Variational property of the T-move effective Hamiltonian

Statement

Let the configurations R_1, …, R_N form a finite orthonormal basis in which the Hamiltonian H = U + K + V is real and symmetric. U holds all diagonal elements, K the off-diagonal kinetic elements and V the off-diagonal elements of the nonlocal pseudopotential. Each nonzero pair K_ij = K_ji or V_ij = V_ji is called a link ℓ. With amplitude g_ℓ it contributes g_ℓ(|i⟩⟨j| + |j⟩⟨i|) to H. Two configurations may be joined by one link of each kind.

The trial function ψ has real components ψ_i = Ψ_T(R_i), none of them zero. The weight of a link is w_ℓ = g_ℓψ_iψ_j, which has the sign of ψ_j g_ℓ/ψ_i. A link is called positive or negative according to this sign.

To localise a link is to delete its two off-diagonal elements and to add g_ℓψ_j/ψ_i to the diagonal at i and g_ℓψ_i/ψ_j to the diagonal at j. This adds to H the matrix

L_ℓ = g_ℓ[(ψ_j/ψ_i)|i⟩⟨i| + (ψ_i/ψ_j)|j⟩⟨j| − |i⟩⟨j| − |j⟩⟨i|].   (1)

Let A be the sum of L_ℓ over all positive links and B the sum over the negative nonlocal links. Define

H_eff = H + A,   H_LA = H + A + B.   (2)

The T-move Hamiltonian H_eff keeps the negative nonlocal links as moves and puts the positive ones on the diagonal. The Hamiltonian of the locality approximation, H_LA, localises every nonlocal link. Positive kinetic links are localised in both, which is the fixed-node constraint in this discrete space.

Let E_0, E_eff and E_LA be the lowest eigenvalues of H, H_eff and H_LA, and let Φ be a real normalised ground state of H_eff. Put E_Φ = ⟨Φ|H|Φ⟩, and let E_VMC = ⟨ψ|H|ψ⟩/⟨ψ|ψ⟩ be the variational Monte Carlo energy. Then

E_VMC ≥ E_eff ≥ E_Φ ≥ E_0,   (3)

and, when H_eff and H_LA are built from the same trial function,

E_eff ≥ E_LA.   (4)

Local energy and moves

Component i of L_ℓψ is g_ℓ(ψ_j − ψ_j) = 0, and component j vanishes likewise. Hence

Aψ = Bψ = 0,   H_eff ψ = H_LA ψ = Hψ,   (5)

and the three Hamiltonians share the local energy ε_i = (Hψ)_i/ψ_i.

Let φ evolve by dφ/dτ = −H_eff φ, where the imaginary time τ has the dimension of inverse energy. Put f_i = ψ_iφ_i and, for j ≠ i, r(i→j) = −(H_eff)_ji ψ_j/ψ_i. These rates are non-negative, because the links left in H_eff are negative. By (5) the diagonal element of H_eff at j is ε_j + Σ_i r(j→i), so that

df_j/dτ = Σ_i [r(i→j)f_i − r(j→i)f_j] − ε_j f_j,   (6)

with both sums over i ≠ j. Equation (6) describes walkers that jump with the rates r and whose weights decay at the rate ε_j. The jumps along nonlocal links are the T-moves.

First derivation: a sum of squares

For any real vector φ, equation (1) gives

⟨φ|L_ℓ|φ⟩ = g_ℓ[(ψ_j/ψ_i)φ_i² + (ψ_i/ψ_j)φ_j² − 2φ_iφ_j] = w_ℓ(φ_i/ψ_i − φ_j/ψ_j)².   (7)

Each link contributes a square multiplied by its weight. Summing over the links in A and in B gives

⟨φ|A|φ⟩ ≥ 0,   ⟨φ|B|φ⟩ ≤ 0   for every φ.   (8)

The Rayleigh–Ritz principle states that the lowest eigenvalue of a real symmetric matrix is the minimum of its expectation value over normalised vectors. The four inequalities now follow in turn.

(a) By (5), E_VMC = ⟨ψ|H_eff|ψ⟩/⟨ψ|ψ⟩. This is an expectation value of H_eff, so E_VMC ≥ E_eff.

(b) By (2) and (7),

E_eff − E_Φ = ⟨Φ|A|Φ⟩ = Σ w_ℓ(Φ_i/ψ_i − Φ_j/ψ_j)² ≥ 0,   (9)

where the sum runs over the positive links. Equality holds if and only if Φ/ψ takes the same value at the two ends of every positive link.

(c) E_Φ is an expectation value of H, so E_Φ ≥ E_0. This completes (3).

(d) Taking Φ as a trial vector for H_LA = H_eff + B gives E_LA ≤ E_eff + ⟨Φ|B|Φ⟩. By (8) the last term is not positive, which proves (4).

Second derivation: positivity and concavity

This route follows the lowest eigenvalue as the localisation is varied continuously, and it makes no use of (7) or (8). It takes one further premise: the negative links connect all configurations.

Step 1. A lower bound. Call a real symmetric matrix M admissible if Mψ = Hψ, if M_ij ψ_iψ_j ≤ 0 for all i ≠ j, and if its nonzero off-diagonal elements connect all configurations. H_eff is admissible.

Change the signs of basis vectors so that every ψ_i is positive. For a large enough constant c, the matrix c·1 − M is then non-negative and irreducible. By the Perron–Frobenius theorem the lowest eigenvalue E_M of M is simple, and its eigenvector χ can be chosen with χ_iψ_i > 0 for all i. Letting M act to the left and to the right in ⟨χ|M|ψ⟩ gives

E_M = Σ_i χ_iψ_i ε_i / Σ_i χ_iψ_i ≥ ε_min,   (10)

where ε_min is the smallest local energy. The bound is the same for all admissible matrices.

Step 2. Projection. Start the evolution (6) from φ = ψ. The mixed estimate of the energy is

m(τ) = Σ_i f_i ε_i / Σ_i f_i = ⟨ψ|H exp(−τH_eff)|ψ⟩ / ⟨ψ|exp(−τH_eff)|ψ⟩.

By (5), H may be replaced here by H_eff. Expand ψ in orthonormal eigenvectors of H_eff, with eigenvalues η_n and coefficients c_n. Then m = Σ_n p_n η_n, where the probabilities p_n are proportional to c_n² exp(−τη_n). They obey dp_n/dτ = −(η_n − m)p_n, and therefore

dm/dτ = −Σ_n p_n(η_n − m)² ≤ 0.   (11)

At the start m(0) = E_VMC. Step 1 shows that ⟨Φ|ψ⟩ ≠ 0, so m tends to E_eff as τ → ∞. Hence E_VMC ≥ E_eff.

Step 3. A lemma. The lowest eigenvalue of a symmetric matrix that depends linearly on a real parameter is a minimum of linear functions of that parameter, and so is concave. Suppose a concave function on the real line decreases between two points. To their right it lies on or below the continuation of the descending chord, and so tends to −∞. A concave function that stays bounded below towards +∞ is therefore non-decreasing on the whole line. By reflection, one that stays bounded below towards −∞ is non-increasing.

Step 4. The positive links. Let e_A(λ) be the lowest eigenvalue of H + λA, so that e_A(0) = E_0 and e_A(1) = E_eff. In this matrix each positive link has the amplitude (1 − λ)g_ℓ, and the negative links are unchanged. For λ ≥ 1 no positive link remains, and by (5) the matrix is admissible. Thus e_A(λ) ≥ ε_min for λ ≥ 1, and by the lemma e_A is non-decreasing.

At λ = 1 the eigenvalue is simple and hence differentiable. The Hellmann–Feynman theorem gives e_A′(1) = ⟨Φ|A|Φ⟩, so

E_Φ = e_A(1) − e_A′(1).   (12)

The slope is non-negative, which gives E_eff ≥ E_Φ. The right side of (12) is also the value at λ = 0 of the tangent drawn at λ = 1. A concave function lies on or below its tangents, so E_Φ ≥ e_A(0) = E_0. This completes (3).

Step 5. The negative links. Let e_B(μ) be the lowest eigenvalue of H_eff + μB. Each negative nonlocal link now has the amplitude (1 − μ)g_ℓ and stays negative for μ < 1. The matrix is admissible in that range, so e_B(μ) ≥ ε_min as μ → −∞. By the lemma e_B is non-increasing, and E_eff = e_B(0) ≥ e_B(1) = E_LA. This proves (4).

What each route assumes

Both routes use a finite basis, a real symmetric H, a real trial function without zero components, and the same ψ in A and in B. Both rest on (5) and on the minimum property of the lowest eigenvalue. Neither requires ψ to be close to the ground state of H. If ψ is that ground state, then E_VMC = E_0 and all four energies in (3) coincide.

The first route needs nothing more. The links may leave the configurations disconnected, and E_eff may be degenerate, in which case (3) holds for each ground state Φ. Since (8) holds for every vector, the Courant–Fischer theorem extends the result: the k-th eigenvalue of H_eff is not below the k-th eigenvalue of H or of H_LA.

The second route needs the negative links to connect all configurations. This premise supplies the simple eigenvalue used in (12) and the nonzero overlap used in Step 2. In return the route shows that the mixed estimate of the walk (6) converges monotonically to E_eff. The limit of that estimate is thus an upper bound to E_0, and it exceeds E_Φ by e_A′(1).

Neither route orders E_LA and E_0, because H_LA − H = A + B contains squares with weights of both signs. The following model shows that both orders occur.

Three-site model with mixed-sign hoppings

Take three sites with U = 0 and positive parameters t, u and v. The pairs 1–2 and 2–3 each carry a kinetic link −t and a nonlocal link −u. The pair 1–3 carries a nonlocal link +v. With h = t + u, and with matrices written row by row,

H = [(0, −h, v), (−h, 0, −h), (v, −h, 0)].

The product of three weights taken around the triangle is positive for any ψ, so no choice of signs makes all links negative. The eigenvalues of H are −v and [v ± √(v² + 8h²)]/2. For h > v the lowest is

E_0 = [v − √(v² + 8h²)]/2.

Choose ψ = (x, x, 1) with x > 0. The link 1–3 is positive, and the others are negative and connect the sites, so both derivations apply. The definitions give

E_VMC = 2x[v − h(x + 1)]/(2x² + 1),

H_eff = [(v/x, −h, 0), (−h, 0, −h), (0, −h, vx)],

H_LA = [(v/x − u, −t, 0), (−t, −u(1 + 1/x), −t), (0, −t, (v − u)x)].

With s = x + 1/x, the energy E_eff is the lowest root of the characteristic equation

E³ − vsE² + (v² − 2h²)E + h²vs = 0.   (13)

The first and third rows of the eigenvalue equation give Φ ∝ (h/(v/x − E_eff), 1, h/(vx − E_eff)). After normalisation, (9) becomes

E_Φ = E_eff − (v/x)(Φ_1 − xΦ_3)².

For the assumed model values u/t = 0.50 and v/t = 1.0, the ground-state energy is E_0 = -1.6794 t. The other energies, in units of t and with E_LA found by diagonalising H_LA, are:

x = 1:  E_VMC = -1.3333,  E_eff = -1.6794,  E_Φ = -1.6794,  E_LA = -1.8508
x = 2:  E_VMC = -1.5556,  E_eff = -1.6578,  E_Φ = -1.6626,  E_LA = -1.7058
x = 4:  E_VMC = -1.5758,  E_eff = -1.6104,  E_Φ = -1.6205,  E_LA = -1.6270

Each row obeys (3) and (4). At x = 1, equation (13) factorises as (E − v)(E² − vE − 2h²) = 0 and Φ_1 = Φ_3, so E_eff = E_Φ = E_0 although E_VMC lies higher. In the other two rows all the inequalities are strict.

E_LA lies below E_0 at x = 1 and x = 2, and above it at x = 4. It is therefore neither an upper nor a lower bound to E_0. The three trial functions have the same signs, yet E_LA at x = 4 lies above E_eff at x = 2. Equal signs, the discrete form of equal nodes, are thus not sufficient for (4), which compares the two Hamiltonians at one and the same trial function.

The inequalities (3) and (4) can be followed continuously in the figure, which shows the energies of the three-site model against x at fixed u/t = 0.50 and v/t = 1.0. At every x the curves keep the order E_VMC ≥ E_eff ≥ E_Φ ≥ E_0, with E_eff and E_Φ touching E_0 at x = 1. E_LA stays below E_eff throughout, but crosses E_0 between x = 2 and x = 4.

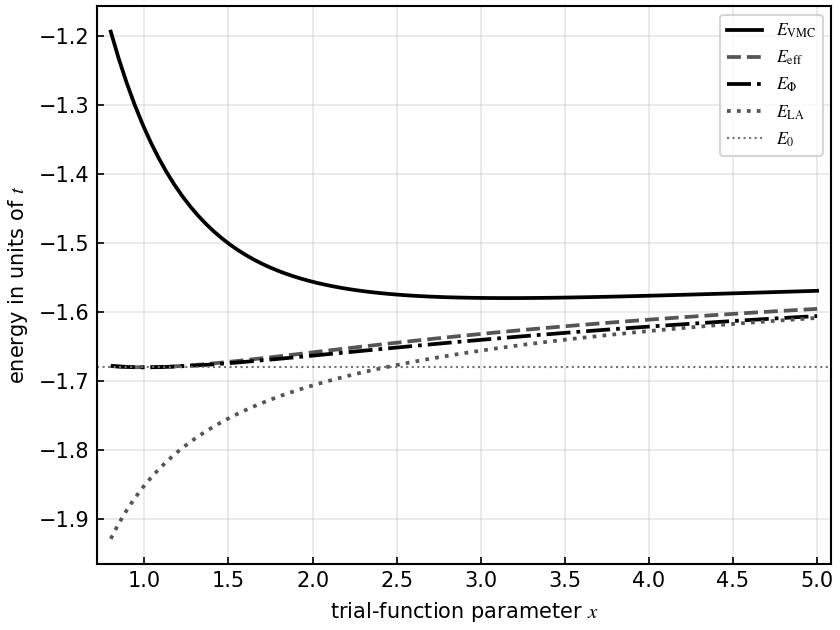

